# Kohn–Sham Bogoliubov–de Gennes equations and the decoupling approximation

Dear colleague,

The gap equation of density functional theory for superconductors follows from a non-interacting system with a pair potential and an assumed form of the interaction free energy, once each Bloch state is allowed to pair with its own time-reversed partner alone. I derive it below, compute the energy shift caused by the pairing elements that this step drops, and evaluate both for a model metal.

## Premises and conventions

1. The crystal carries no magnetic field, spin polarisation, spin–orbit coupling or supercurrent. The nuclei are static in the Kohn–Sham problem. Pairing is singlet, and the pair potential is unchanged when both of its arguments move by a lattice vector.
2. At temperature $T$ a non-interacting Kohn–Sham system exists that has the same density $n(\mathbf r)$ and the same anomalous density $\chi(\mathbf r,\mathbf r')=\langle\psi_\uparrow(\mathbf r)\psi_\downarrow(\mathbf r')\rangle$ as the interacting electrons.
3. The Kohn–Sham potential $v_s$ and the chemical potential $\mu$ keep their normal-state values. The bands are non-degenerate at the wavevectors considered.

I write $\beta=1/k_BT$ and $h=-\hbar^2\nabla^2/2m+v_s(\mathbf r)-\mu$, which is real by premise 1. Energies are measured from $\mu$. The one-particle basis is finite, so that traces exist.

The Kohn–Sham Hamiltonian, with $-\mu N$ included, is

$$\hat H_s=\sum_\sigma\int\psi_\sigma^\dagger h\,\psi_\sigma\,d^3r-\iint\left[\Delta_s^*(\mathbf r,\mathbf r')\psi_\uparrow(\mathbf r)\psi_\downarrow(\mathbf r')+\text{h.c.}\right]d^3r\,d^3r'.$$

This sign of the pair potential fixes the signs below. Singlet pairing means $\Delta_s(\mathbf r,\mathbf r')=\Delta_s(\mathbf r',\mathbf r)$.

## Step 1: the Bogoliubov–de Gennes equations

The Hermitian conjugate in the pairing term is $\Delta_s(\mathbf r,\mathbf r')\psi_\downarrow^\dagger(\mathbf r')\psi_\uparrow^\dagger(\mathbf r)$. Anticommutation turns its negative into $+\Delta_s(\mathbf r,\mathbf r')\psi_\uparrow^\dagger(\mathbf r)\psi_\downarrow^\dagger(\mathbf r')$. Anticommuting the spin-down kinetic term as well gives

$$\hat H_s=\mathrm{Tr}\,h+\iint\begin{pmatrix}\psi_\uparrow^\dagger&\psi_\downarrow\end{pmatrix}\begin{pmatrix}h&\Delta_s\\ \Delta_s^\dagger&-h\end{pmatrix}\begin{pmatrix}\psi_\uparrow\\ \psi_\downarrow^\dagger\end{pmatrix}.$$

Because $\Delta_s$ is symmetric, $\Delta_s^\dagger$ has the kernel $\Delta_s^*(\mathbf r,\mathbf r')$. The eigenvectors $(u_i,v_i)$ with $E_i>0$ therefore obey

$$h\,u_i(\mathbf r)+\int\Delta_s(\mathbf r,\mathbf r')v_i(\mathbf r')\,d^3r'=E_iu_i(\mathbf r),$$

$$-h\,v_i(\mathbf r)+\int\Delta_s^*(\mathbf r,\mathbf r')u_i(\mathbf r')\,d^3r'=E_iv_i(\mathbf r).$$

These are the Kohn–Sham Bogoliubov–de Gennes equations. Complex conjugation shows that $(-v_i^*,u_i^*)$ is an eigenvector with energy $-E_i$. The two families together form an orthonormal basis when $\int(|u_i|^2+|v_i|^2)\,d^3r=1$, so the expansions

$$\psi_\uparrow=\sum_i\left(u_i\gamma_{i\uparrow}-v_i^*\gamma_{i\downarrow}^\dagger\right),\qquad \psi_\downarrow=\sum_i\left(u_i\gamma_{i\downarrow}+v_i^*\gamma_{i\uparrow}^\dagger\right)$$

define fermion operators $\gamma$. In them

$$\hat H_s=\mathrm{Tr}\,h-\sum_iE_i+\sum_{i\sigma}E_i\gamma_{i\sigma}^\dagger\gamma_{i\sigma}.$$

The thermal occupation is $f_i=1/(e^{\beta E_i}+1)$. Inserting the expansions into the two densities gives

$$n(\mathbf r)=2\sum_i\left[|u_i(\mathbf r)|^2f_i+|v_i(\mathbf r)|^2(1-f_i)\right],$$

$$\chi(\mathbf r,\mathbf r')=\sum_i\left[u_i(\mathbf r)v_i^*(\mathbf r')(1-f_i)-v_i^*(\mathbf r)u_i(\mathbf r')f_i\right].$$

## Step 2: Bloch representation

Let $h\varphi_{n\mathbf k}=\xi_{n\mathbf k}\varphi_{n\mathbf k}$. Since $h$ is real, I can choose $\varphi_{n,-\mathbf k}=\varphi_{n\mathbf k}^*$, and then $\xi_{n,-\mathbf k}=\xi_{n\mathbf k}$. By premise 1 the pair potential has the periodicity of the lattice. It then maps a function of crystal momentum $\mathbf k$ to another of the same $\mathbf k$, and its matrix elements are

$$D_{nm}(\mathbf k)=\iint\varphi_{n\mathbf k}^*(\mathbf r)\Delta_s(\mathbf r,\mathbf r')\varphi_{m\mathbf k}(\mathbf r')\,d^3r\,d^3r'.$$

The symmetry of $\Delta_s$ makes the matrix of $\Delta_s^*$ equal to $D^\dagger$. With $u=\sum_nu_n\varphi_{n\mathbf k}$ and $v=\sum_nv_n\varphi_{n\mathbf k}$ the equations at each $\mathbf k$ become

$$\xi_nu_n+\sum_mD_{nm}v_m=Eu_n,\qquad \sum_m(D^\dagger)_{nm}u_m-\xi_nv_n=Ev_n.$$

## Step 3: decoupling

The decoupling approximation sets $D_{nm}=\Delta_{n\mathbf k}\delta_{nm}$. From here $k$ stands for $(n,\mathbf k)$, and $-k$ for $(n,-\mathbf k)$. Each solution is now proportional to one Bloch orbital, $u_k(\mathbf r)=u_k\varphi_k(\mathbf r)$ and $v_k(\mathbf r)=v_k\varphi_k(\mathbf r)$, with

$$\begin{pmatrix}\xi_k&\Delta_k\\ \Delta_k^*&-\xi_k\end{pmatrix}\begin{pmatrix}u_k\\v_k\end{pmatrix}=E_k\begin{pmatrix}u_k\\v_k\end{pmatrix}.$$

The determinant condition $E_k^2-\xi_k^2-|\Delta_k|^2=0$ gives

$$E_k=\sqrt{\xi_k^2+|\Delta_k|^2}.$$

The first row reads $(E_k-\xi_k)u_k=\Delta_kv_k$. Together with $|u_k|^2+|v_k|^2=1$ it yields

$$|u_k|^2=\tfrac12\left(1+\frac{\xi_k}{E_k}\right),\qquad |v_k|^2=\tfrac12\left(1-\frac{\xi_k}{E_k}\right),\qquad u_kv_k^*=\frac{\Delta_k}{2E_k}.$$

In the anomalous density the second term contains $\varphi_k^*(\mathbf r)\varphi_k(\mathbf r')=\varphi_{-k}(\mathbf r)\varphi_{-k}^*(\mathbf r')$. The symmetry of $\Delta_s$ also gives $\Delta_{-k}=\Delta_k$. Relabelling $k\to-k$ in that term combines the two, and $1-2f_k=\tanh(\beta E_k/2)$ leads to

$$\chi(\mathbf r,\mathbf r')=\sum_k\chi_k\varphi_k(\mathbf r)\varphi_k^*(\mathbf r'),\qquad \chi_k=\frac{\Delta_k}{2E_k}\tanh\frac{E_k}{2k_BT}.$$

The same amplitudes give the density

$$n(\mathbf r)=\sum_k|\varphi_k(\mathbf r)|^2\left[1-\frac{\xi_k}{E_k}\tanh\frac{E_k}{2k_BT}\right].$$

## Step 4: the free energy as a function of $\chi_k$

The Kohn–Sham grand potential of one pair of states $(k\uparrow,-k\downarrow)$ is

$$\omega_k=\xi_k-E_k-2k_BT\ln\left(1+e^{-\beta E_k}\right)=\xi_k-2k_BT\ln\left(2\cosh\frac{\beta E_k}{2}\right).$$

Since $\partial E_k/\partial\Delta_k^*=\Delta_k/2E_k$, differentiation gives $\partial\omega_k/\partial\Delta_k^*=-\chi_k$. The Legendre transform

$$A_k(\chi_k)=\omega_k+\Delta_k^*\chi_k+\Delta_k\chi_k^*$$

therefore satisfies $\partial A_k/\partial\chi_k^*=\Delta_k$. It needs a unique $\Delta_k$ for each attainable $\chi_k$. The phases of the two agree, and with $t_k=\tanh(\beta E_k/2)$ the moduli obey

$$\frac{d|\chi_k|}{d|\Delta_k|}=\frac{\xi_k^2t_k}{2E_k^3}+\frac{\beta|\Delta_k|^2(1-t_k^2)}{4E_k^2}>0\qquad(|\Delta_k|>0,\ T>0),$$

so the map is invertible.

## Step 5: the gap equation

Interactions add a Hartree-exchange-correlation free energy $F[\chi]$. As the fourth premise I take its pairing part in the form

$$F[\chi]=\sum_kZ_k\left[A_k(\chi_k)-A_k(0)\right]+\sum_{kk'}\chi_k^*K_{kk'}\chi_{k'},$$

where $Z_k$ is real, $K$ is Hermitian, both are even in each wavevector, and neither depends on $\chi$.

For small $\chi_k$ and $\xi_k\neq0$ one has $\Delta_k=2\xi_k\chi_k/\tanh(\beta\xi_k/2)$, hence

$$A_k(\chi_k)-A_k(0)=\frac{2\xi_k}{\tanh(\beta\xi_k/2)}|\chi_k|^2.$$

To second order, then, $F$ is a quadratic form with a Hermitian kernel whose diagonal has been split into a $Z$ part and a $K$ part. At larger $\chi$ the constancy of $Z_k$ and $K_{kk'}$ is part of the premise.

Without an external pairing source, equilibrium makes $\sum_kA_k+F$ stationary with respect to each $\chi_k^*$:

$$\Delta_k+Z_k\Delta_k+\sum_{k'}K_{kk'}\chi_{k'}=0.$$

Substituting $\chi_{k'}$ from Step 3 gives the decoupled gap equation

$$\boxed{\;\Delta_k=-Z_k\Delta_k-\frac12\sum_{k'}K_{kk'}\,\frac{\tanh(E_{k'}/2k_BT)}{E_{k'}}\,\Delta_{k'}\;}$$

The factor one half comes from $\chi_{k'}$. A negative $K_{kk'}$ is attractive, and a positive $Z_k$ raises the attraction needed for a given gap.

## Step 6: what the dropped interband elements do

Take two bands at one $\mathbf k$ with energies $\xi_1,\xi_2$, real diagonal elements $\Delta_1,\Delta_2$, and a real interband element $D_{12}=D_{21}=V$. Let $X=\mathrm{diag}(\xi_1,\xi_2)$, and let Pauli matrices $\tau_j$ act on the $(u,v)$ components. The matrix to diagonalise is $H=X\tau_3+D\tau_1$, and $\tau_3\tau_1=i\tau_2=-\tau_1\tau_3$ gives

$$H^2=X^2+D^2+i\tau_2[X,D].$$

This commutes with $\tau_2$, so I may replace $\tau_2$ by $\pm1$. With $E_j^2=\xi_j^2+\Delta_j^2$ the remaining matrix is

$$\begin{pmatrix}E_1^2+V^2&V\left[\Delta_1+\Delta_2\pm i(\xi_1-\xi_2)\right]\\ V\left[\Delta_1+\Delta_2\mp i(\xi_1-\xi_2)\right]&E_2^2+V^2\end{pmatrix}.$$

Both signs have the same eigenvalues:

$$E_\pm^2=\frac{E_1^2+E_2^2}{2}+V^2\pm\sqrt{\left(\frac{E_1^2-E_2^2}{2}\right)^2+V^2\left[(\Delta_1+\Delta_2)^2+(\xi_1-\xi_2)^2\right]}.$$

For $E_1\neq E_2$ and $E_1>0$, expansion to second order in $V$ gives the shift of the level that starts at $E_1$:

$$\delta E_1=V^2\,\frac{\xi_1(\xi_1-\xi_2)+\Delta_1(\Delta_1+\Delta_2)}{E_1(E_1^2-E_2^2)}.$$

Three cases show what this means for the approximation.

- **Away from the gap.** For $\Delta_1,\Delta_2\to0$ the shift becomes $\delta E_1=\mathrm{sgn}(\xi_1)\,V^2/(\xi_1+\xi_2)$. The denominator is the sum of the two energies measured from $\mu$, because $V$ couples an electron in one band to a hole in the other. For $|\xi_1|\ll|\xi_2|$ its size is close to the distance $|\xi_2-\xi_1|$ to the second band.
- **At the Fermi surface.** For $\xi_1=0$ and $\Delta_1>0$ the shift is
$$\delta E_1=-\frac{V^2(\Delta_1+\Delta_2)}{\xi_2^2+\Delta_2^2-\Delta_1^2}.$$
For $|\xi_2|$ much larger than both gaps it is smaller in size than $V^2/|\xi_2|$ by the factor $|\Delta_1+\Delta_2|/|\xi_2|$.
- **At equal energies.** For $\Delta_1=\Delta_2=\Delta$ and $\xi_1=\xi_2=\xi$ the closed form gives $E_\pm^2=\xi^2+(\Delta\pm V)^2$. For $\xi_2=-\xi_1$ it gives $E_\pm=|E_1\pm V|$. The correction can then be linear in $V$.

## Numerical illustration: a model superconducting metal

The parameters here are assumed, so the results belong to the model. Let $Z_k=Z$ for all states. Let $K_{kk'}=-g$ when both states lie in the shell $|\xi|<\omega_c$, where $\omega_c$ is an energy, and zero otherwise. Let $N_0$ be the constant number of states per unit energy and spin in the shell, and define $\lambda=N_0g$. The gap equation gives $\Delta_k=0$ outside the shell and a constant $\Delta$ inside it. The integrand is even in $\xi$, so the factor one half cancels against the two halves of the shell:

$$1+Z=\lambda\int_0^{\omega_c}\frac{\tanh\left(\sqrt{\xi^2+\Delta^2}/2k_BT\right)}{\sqrt{\xi^2+\Delta^2}}\,d\xi.$$

The right side falls as $\Delta$ or $T$ rises. There is thus one positive gap below the temperature $T_c$ at which the equation holds with $\Delta=0$, and none above it.

Temperature $T$ is varied in the plot of the positive gap $\Delta$, with the assumed parameters $\omega_c=$ 20 meV, $\lambda=$ 0.6 and $Z=$ 1 held fixed. The gap is nearly constant at low temperature and falls ever more steeply towards zero as $T$ approaches $T_c=$ 9.39 K.

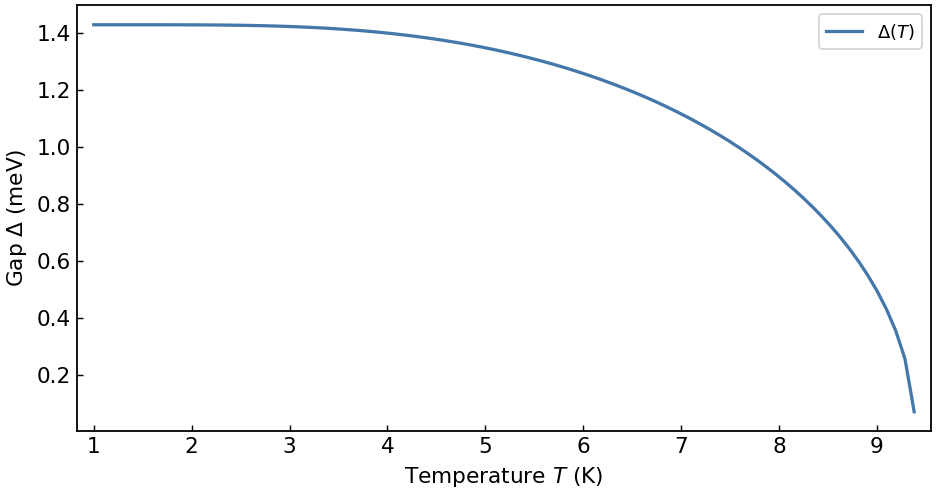

I assume $\omega_c=$ 20 meV, $\lambda=$ 0.6 and $Z=$ 1. Solving the equation gives:

| Quantity | Value |
|---|---|
| transition temperature $T_c$ | 9.39 K |
| gap $\Delta$ at 4 K | 1.40 meV |
| $\chi_k$ at $\xi_k=0$ and 4 K | 0.483 |
| $\chi_k$ at $\xi_k=$ 5 meV and 4 K | 0.135 |

For the interband correction, take a wavevector where band 1 crosses the Fermi level, $\xi_1=0$. Assume a second band at $\xi_2=$ 100 meV and an interband element $V=$ 0.1 meV. The second band lies outside the shell, so $\Delta_2=0$. With the diagonal elements held fixed, Step 6 gives

$$\delta E_1=-\frac{V^2\Delta}{\xi_2^2-\Delta^2},$$

which is −1.40 × 10⁻⁶ meV, or a fraction 1.00 × 10⁻⁶ of the gap. The simple estimate $V^2/\xi_2$ is 1.00 × 10⁻⁴ meV. In this model the decoupled energy $E_k=\Delta$ at the Fermi surface therefore changes by less than one part in ten thousand when the interband element is restored.